Dear colleague,

Here I derive the photodetachment cross section of H⁻ in the zero-range model, which describes the ion by two parameters, a binding energy $E_b$ and an effective range $\rho$. I then turn it into the H⁻ bound–free absorption coefficient of a model layer of the solar photosphere. I use SI units, with $m$ the electron mass, $-e_0$ its charge, $a_0$ the Bohr radius and $\alpha=e_0^2/(4\pi\varepsilon_0\hbar c)$ the fine-structure constant.

## Premises

1. **The ion.** One nonrelativistic electron moves around an infinitely heavy, neutral, inert core. It feels a bounded central potential $V(r)\le 0$ that vanishes for $r>R$. The ground state is a nodeless s state of energy $-E_b$.
2. **The final state.** The detached electron is a free wave $e^{i\mathbf k\cdot\mathbf r}$ of energy $E_k=\hbar^2k^2/2m$. With this normalisation, final states are counted with the measure $d^3k/(2\pi)^3$.
3. **The light.** The field is $\mathcal E_0\cos\omega t$ along $z$, with a wavelength long compared with the size of the ion. It couples through the dipole term $H'=e_0\mathcal E_0z\cos\omega t$, which I treat to first order.
4. **Zero range.** In the dipole integral, the form that the bound orbital has outside $R$ is continued down to $r=0$. The normalisation is that of the true orbital. I bound the error of this replacement below.

## The bound orbital and its normalisation

Define $\kappa=\sqrt{2mE_b}/\hbar$ and $U(r)=(2m/\hbar^2)\,V(r)$, and write the orbital as

$$\psi(\mathbf r)=\frac{N}{\sqrt{4\pi}}\,\frac{u(r)}{r}.$$

The Schrödinger equation becomes

$$u''=(U+\kappa^2)\,u,\qquad u(0)=0. \tag{1}$$

Outside the potential the decaying solution is proportional to $w(r)=e^{-\kappa r}$. I fix the scale of $u$ by setting $u=w$ for $r\ge R$, so that $N$ is the amplitude of the tail. Inside, the two functions differ, since $w(0)=1$ while $u(0)=0$. Their difference defines a length,

$$\rho=2\int_0^R\left(w^2-u^2\right)dr. \tag{2}$$

The integral of $w^2$ from zero to infinity is $1/2\kappa$, so the normalisation condition reads

$$1=N^2\int_0^\infty u^2\,dr=N^2\left(\frac1{2\kappa}-\frac\rho2\right),$$

and therefore

$$N^2=\frac{2\kappa}{1-\kappa\rho}. \tag{3}$$

To compare $u$ with $w$ inside the core, consider the Wronskian $W=wu'-uw'=w^2\,(u/w)'$. Equation (1) and $w''=\kappa^2w$ give $W'=Uuw$, which is nowhere positive, because the potential is attractive and $u$ has no node. Since $W(R)=0$, it follows that $W\ge0$ for $r<R$. The ratio $u/w$ thus rises from 0 at the origin to 1 at $R$, and

$$0\le u\le w,\qquad 0\le\kappa\rho\le1-e^{-2\kappa R}. \tag{4}$$

The second pair of inequalities follows from the first by insertion in (2). It shows that the denominator of (3) is positive, and that $\rho$ vanishes if $R\to0$ at fixed binding energy.

## Why this length is the effective range

You can obtain the same $\rho$ from elastic scattering by the core. Let $u_k$ be the regular s-wave solution at energy $E_k$, which obeys $u_k''=(U-k^2)u_k$. Scale it so that outside $R$ it equals

$$w_k=\frac{\sin(kr+\eta)}{\sin\eta},$$

where $\eta$ is the s-wave phase shift. The potential cancels when the equations for $u$ and $u_k$ are cross-multiplied and subtracted, and the free functions obey the same relation:

$$(u_ku'-uu_k')'=(\kappa^2+k^2)\,uu_k,\qquad (w_kw'-ww_k')'=(\kappa^2+k^2)\,ww_k.$$

Subtract the first from the second and integrate from 0 to $R$. At $R$ the two brackets are equal. At the origin the first is zero and the second is $-\kappa-k\cot\eta$. Hence

$$k\cot\eta=-\kappa+(\kappa^2+k^2)\int_0^R(ww_k-uu_k)\,dr.$$

When $k^2$ is continued to $-\kappa^2$, the functions $u_k$ and $w_k$ become $u$ and $w$, and the integral becomes $\rho/2$. Expansion about that point gives

$$k\cot\eta=-\kappa+\tfrac12\rho\,(\kappa^2+k^2)+O\!\left[(\kappa^2+k^2)^2\right]. \tag{5}$$

The length in (3) is therefore the effective range, with the convention that the expansion is made about the bound state.

## From the golden rule to a cross section

Write the cosine in $H'$ as half the sum of two exponentials. The part proportional to $e^{-i\omega t}$ can be resonant with the continuum, while the other part cannot, since every final state lies above the initial one. Define the dipole matrix element and the detuning by

$$M=\int e^{-i\mathbf k\cdot\mathbf r}\,z\,\psi(\mathbf r)\,d^3r,\qquad \Delta=\frac{E_k+E_b}{\hbar}-\omega.$$

For a field switched on at $t=0$, the resonant part gives the first-order amplitude and probability

$$a_{\mathbf k}=-\frac{ie_0\mathcal E_0M}{2\hbar}\int_0^te^{i\Delta t'}dt',\qquad |a_{\mathbf k}|^2=\left(\frac{e_0\mathcal E_0}{2\hbar}\right)^2|M|^2\,\frac{\sin^2(\Delta t/2)}{(\Delta/2)^2}.$$

As a function of $\Delta$, the last factor has area $2\pi t$ and a width of order $1/t$. I take $t$ long compared with $\hbar/(\hbar\omega-E_b)$, so that this factor acts as $2\pi t\,\delta(\Delta)$, and short compared with the lifetime of the ion in the field, so that first order applies. The total probability then grows linearly in time, at the golden-rule rate

$$\Gamma=\frac{2\pi}{\hbar}\left(\frac{e_0\mathcal E_0}{2}\right)^2\int\frac{d^3k}{(2\pi)^3}\,|M|^2\,\delta(E_k+E_b-\hbar\omega). \tag{6}$$

The cross section is this rate divided by the photon flux, which is $\varepsilon_0c\,\mathcal E_0^2/(2\hbar\omega)$. The field amplitude cancels:

$$\sigma=4\pi^2\alpha\,\hbar\omega\int\frac{d^3k}{(2\pi)^3}\,|M|^2\,\delta(E_k+E_b-\hbar\omega).$$

With $d^3k=(mk/\hbar^2)\,dE_k\,d\Omega$, the delta function removes the energy integral and fixes $k$ through

$$\hbar\omega=\frac{\hbar^2}{2m}\left(\kappa^2+k^2\right). \tag{7}$$

Using (7) to eliminate $\omega$ leaves

$$\frac{d\sigma}{d\Omega}=\frac{\alpha}{4\pi}\,k\,(\kappa^2+k^2)\,|M|^2. \tag{8}$$

## The dipole matrix element

Expand the plane wave in spherical Bessel functions and Legendre polynomials,

$$e^{-i\mathbf k\cdot\mathbf r}=\sum_{l=0}^\infty(2l+1)(-i)^l\,j_l(kr)\,P_l(\hat{\mathbf k}\cdot\hat{\mathbf r}).$$

Let $\theta$ be the angle between $\mathbf k$ and the polarisation. By orthogonality, the integral of $P_l(\hat{\mathbf k}\cdot\hat{\mathbf r})\,z/r$ over the directions of $\mathbf r$ equals $(4\pi/3)\cos\theta$ for $l=1$ and vanishes for every other $l$. The electron therefore leaves in a p wave. Premise 2 amounts to taking this p wave as free, and the s-wave phase shift does not appear in the final state. What remains is

$$M=-i\sqrt{4\pi}\,N\cos\theta\;J,\qquad J=\int_0^\infty r^2j_1(kr)\,u(r)\,dr. \tag{9}$$

Premise 4 replaces $u$ by $w$ in $J$, and I call the resulting integral $J_0$. To evaluate it, start from $j_0(x)=\sin x/x$ and

$$\int_0^\infty r\,j_0(kr)\,e^{-\kappa r}dr=\frac1k\int_0^\infty\sin(kr)\,e^{-\kappa r}dr=\frac1{\kappa^2+k^2}.$$

Differentiating both sides with respect to $k$ and using $j_0'=-j_1$ gives

$$J_0=\frac{2k}{(\kappa^2+k^2)^2}. \tag{10}$$

The error of the replacement comes from the interior, where $u$ and $w$ differ:

$$J_0-J=\int_0^Rr^2j_1(kr)\,(w-u)\,dr. \tag{11}$$

The representation $j_1(x)=\frac x4\int_{-1}^1(1-\mu^2)\cos(x\mu)\,d\mu$ shows that $|j_1(x)|\le x/3$ for positive $x$, and (4) shows that $0\le w-u\le1$. The integral (11) is thus at most $kR^4/12$ in magnitude, and

$$\frac{|J_0-J|}{J_0}\le\frac{(\kappa^2+k^2)^2R^4}{24}. \tag{12}$$

This bound is of fourth order in the range, whereas (4) allows the correction $\kappa\rho$ to the normalisation to be of first order. The difference justifies keeping $\rho$ in (3) while dropping the interior from (9).

## The cross section

Equations (3), (9) and (10) give

$$|M|^2=\frac{32\pi\,\kappa\,k^2\cos^2\theta}{(1-\kappa\rho)(\kappa^2+k^2)^4}.$$

Insertion in (8) yields the angular distribution

$$\frac{d\sigma}{d\Omega}=\frac{8\alpha\,\kappa\,k^3\cos^2\theta}{(1-\kappa\rho)(\kappa^2+k^2)^3}.$$

Your detector should thus find the most electrons along the polarisation and none at right angles to it. The integral of $\cos^2\theta$ over the sphere is $4\pi/3$, so the total cross section is

$$\boxed{\;\sigma=\frac{32\pi\alpha}{3}\,\frac{\kappa\,k^3}{(1-\kappa\rho)\,(\kappa^2+k^2)^3}\;} \tag{13}$$

with $k$ given by (7), and $\sigma=0$ for $\hbar\omega<E_b$. It holds under premises 1 to 4, and (12) ensures the last of these when $(\kappa^2+k^2)^2R^4\ll24$. Because (13) does not depend on the direction of polarisation, it applies to unpolarised light as well.

The presence of two electrons in H⁻ does not double the cross section. Let $\phi$ be the normalised s orbital of the core electron, and take the ion to be a spin singlet. Its spatial function is $\phi(\mathbf r_1)\psi(\mathbf r_2)/\sqrt2$ where electron 2 is far out, and $\phi(\mathbf r_2)\psi(\mathbf r_1)/\sqrt2$ where electron 1 is far out. The two regions together carry the same probability as the one-electron tail, so $N$ keeps its meaning. The final singlet has the same form with the free wave in place of $\psi$. Since $\langle\phi|z|\phi\rangle=0$, each region contributes $M/2$ to the matrix element of $z_1+z_2$, and the sum is $M$.

## Threshold, peak and width

Put $y=\hbar\omega/E_b$, so that $k^2=\kappa^2(y-1)$. Then (13) becomes

$$\sigma=\frac{32\pi\alpha}{3\kappa^2(1-\kappa\rho)}\,\frac{(y-1)^{3/2}}{y^3}. \tag{14}$$

Near threshold the cross section rises as $(\hbar\omega-E_b)^{3/2}$, with one power of $k$ from the density of states and two from the squared p-wave matrix element. The logarithmic derivative of (14) with respect to $y$ is $3/[2(y-1)]-3/y$, which changes from positive to negative at $y=2$ and has no other zero. The maximum therefore lies at $k=\kappa$:

$$\hbar\omega_{\max}=2E_b,\qquad \sigma_{\max}=\frac{4\pi\alpha}{3\kappa^2(1-\kappa\rho)}. \tag{15}$$

The effective range scales the whole curve and leaves its shape unchanged, so you can determine the two parameters separately. By (14), a plot of $\sigma^{2/3}(\hbar\omega)^2$ against $\hbar\omega$ is a straight line that meets the axis at $E_b$, whatever your absolute calibration. One absolute value of the cross section then gives $\rho$.

In terms of the wavelength $\lambda$ and the threshold wavelength $\lambda_0=hc/E_b$, set $s=\lambda/\lambda_0=1/y$. Equations (14) and (15) combine to

$$\sigma=\sigma_{\max}\,\bigl[4s(1-s)\bigr]^{3/2},\qquad 0<s<1. \tag{16}$$

The curve is symmetric in wavelength about $\lambda_0/2$. It falls to half its height where $4s(1-s)=2^{-2/3}$, so its full width at half maximum is $\lambda_0\sqrt{1-2^{-2/3}}$.

## The sum rule

For one electron in the ground state of a local potential, the Thomas–Reiche–Kuhn sum rule fixes the absorption integrated over photon energy, lines and continuum together, at $2\pi^2\alpha\hbar^2/m$. To integrate (13), use $d(\hbar\omega)=\hbar^2k\,dk/m$ and substitute $k=\kappa\tan\varphi$:

$$\int\sigma\,d(\hbar\omega)=\frac{32\pi\alpha\hbar^2}{3m(1-\kappa\rho)}\int_0^{\pi/2}\sin^4\varphi\,d\varphi=\frac{2\pi^2\alpha\hbar^2}{m\,(1-\kappa\rho)},$$

where the last integral equals $3\pi/16$. For $\rho=0$ the continuum exhausts the sum rule, which checks the prefactor of (13). For $\rho>0$ the integral exceeds the allowed value, so (13) cannot then hold at all photon energies. This agrees with (12), which ceases to constrain the error once $kR$ is large.

## From the cross section to an opacity

Take an ideal, nondegenerate gas in local thermodynamic equilibrium at temperature $T$, with number densities $n_{\rm H}$ of ground-state atoms, $n_e$ of electrons and $n_-$ of ions. The spin weights are 2 for the atom, 2 for the electron and 1 for the singlet ion, and I take the atom and the ion to have equal masses. The Saha equation then reads

$$n_-=\tfrac14\,n_{\rm H}\,n_e\,\Lambda^3\,e^{E_b/k_BT},\qquad \Lambda=\frac{h}{\sqrt{2\pi mk_BT}}. \tag{17}$$

The light also stimulates the reverse process, in which an atom captures an electron and adds a photon to the beam. For a given pair of states both directions have the same squared matrix element. In equilibrium the upper state is less populated than the lower by the Boltzmann factor $e^{-\hbar\omega/k_BT}$. The net bound–free absorption coefficient, defined as the fractional loss of intensity per unit length, is therefore

$$\chi=n_-\,\sigma\left(1-e^{-\hbar\omega/k_BT}\right). \tag{18}$$

With $b=E_b/k_BT$, the last factor is $1-e^{-b/s}$. Setting the logarithmic derivative of (18) with respect to $s$ to zero gives the condition for the maximum,

$$\frac{3\,(1-2s)}{2s(1-s)}=\frac{b}{s^2\left(e^{b/s}-1\right)}. \tag{19}$$

The right side is positive, so the solution has $s<1/2$: the bound–free opacity peaks at a shorter wavelength than the cross section.

## A model layer of the solar photosphere

For the ion I assume the round parameters $E_b$ = 0.75 eV and $\rho$ = 2.6 $a_0$. For the layer I assume $T$ = 6000 K, $n_{\rm H}$ = 10¹⁷ cm⁻³ and $n_e$ = 2 × 10¹³ cm⁻³. All the following numbers are results of this model.

The binding energy gives $\kappa$ = 0.235 $a_0^{-1}$, so that $\kappa\rho$ = 0.610 and the normalisation factor $1/(1-\kappa\rho)$ is 2.57. The threshold lies at 1653 nm. By (15) the cross section peaks at 827 nm, with the value 3.99 × 10⁻¹⁷ cm², and its full width at half maximum is 1006 nm.

To evaluate the error (11) for these parameters, take $V$ to be a square well with the same $\kappa$ and $\rho$. Inside it, $u=e^{-\kappa R}\sin(Kr)/\sin(KR)$, with $K$ the interior wave number and $\pi/2<KR<\pi$. Matching the slope at $R$ and carrying out the integral (2) give

$$K\cot KR=-\kappa,\qquad 1-\kappa\rho=\frac{(1+\kappa R)\,e^{-2\kappa R}}{\sin^2KR}.$$

These conditions yield $R$ = 3.72 $a_0$. With the p wave still free, restoring the interior through (11) lowers the cross section by 1.3 percent at the peak and by 5.2 percent at 400 nm.

Compared with the effective range in the normalisation, the interior of the dipole integral matters little, as you can see from the cross section plotted against wavelength at fixed $E_b$ = 0.75 eV. The zero-range result (16) and the square-well result with a free p wave, both for $\rho$ = 2.6 $a_0$, nearly coincide from the threshold at 1653 nm to the peak, and their relative difference grows toward short wavelengths, where $kR$ is no longer small. Setting $\rho=0$ in (14) instead lowers the whole curve by a factor of 2.57 and leaves its shape unchanged.

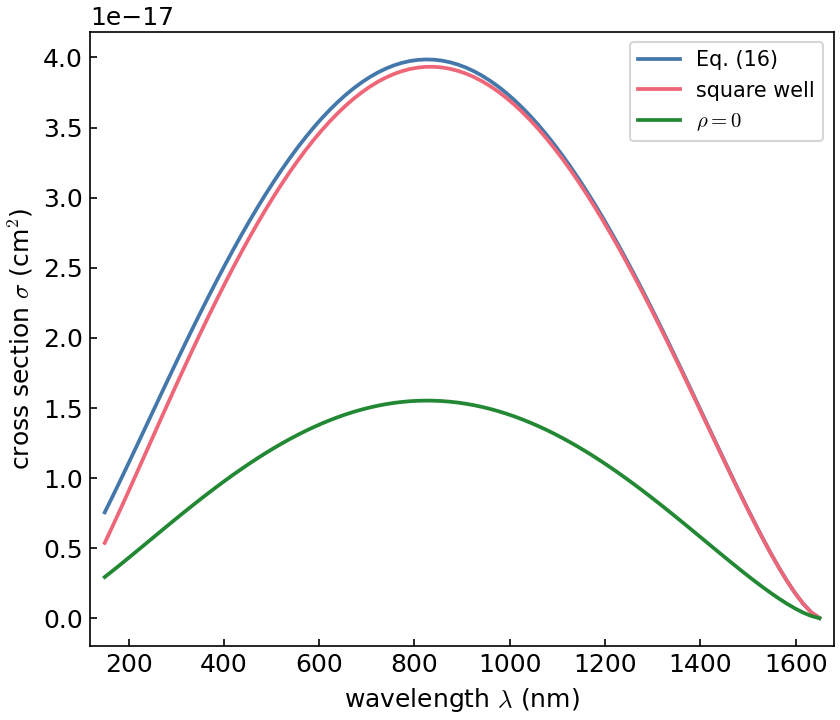

In the layer, the thermal wavelength is $\Lambda$ = 0.962 nm. The degeneracy parameter $n_e\Lambda^3$ is 1.8 × 10⁻⁸, so the electrons are nondegenerate, as (17) requires. That equation gives 1.90 × 10⁻⁸ ions per atom, or $n_-$ = 1.90 × 10⁹ cm⁻³. Equations (16) and (18) then give the spectrum:

| $\lambda$ (nm) | $\sigma$ (cm²) | $1-e^{-\hbar\omega/k_BT}$ | $\chi$ (cm⁻¹) | $1/\chi$ (km) |
|---|---|---|---|---|
| 400 | 2.50 × 10⁻¹⁷ | 0.998 | 4.75 × 10⁻⁸ | 211 |
| 500 | 3.09 × 10⁻¹⁷ | 0.992 | 5.82 × 10⁻⁸ | 172 |
| 827 | 3.99 × 10⁻¹⁷ | 0.945 | 7.16 × 10⁻⁸ | 140 |
| 1200 | 2.83 × 10⁻¹⁷ | 0.864 | 4.65 × 10⁻⁸ | 215 |
| 1600 | 1.75 × 10⁻¹⁸ | 0.777 | 2.58 × 10⁻⁹ | 3870 |

By (19), the bound–free opacity of the layer is greatest at 783 nm. Counting H⁻ bound–free absorption alone, at that wavelength a path of 139 km has unit optical depth, whereas at 1600 nm, close to threshold, the path must be 28 times as long.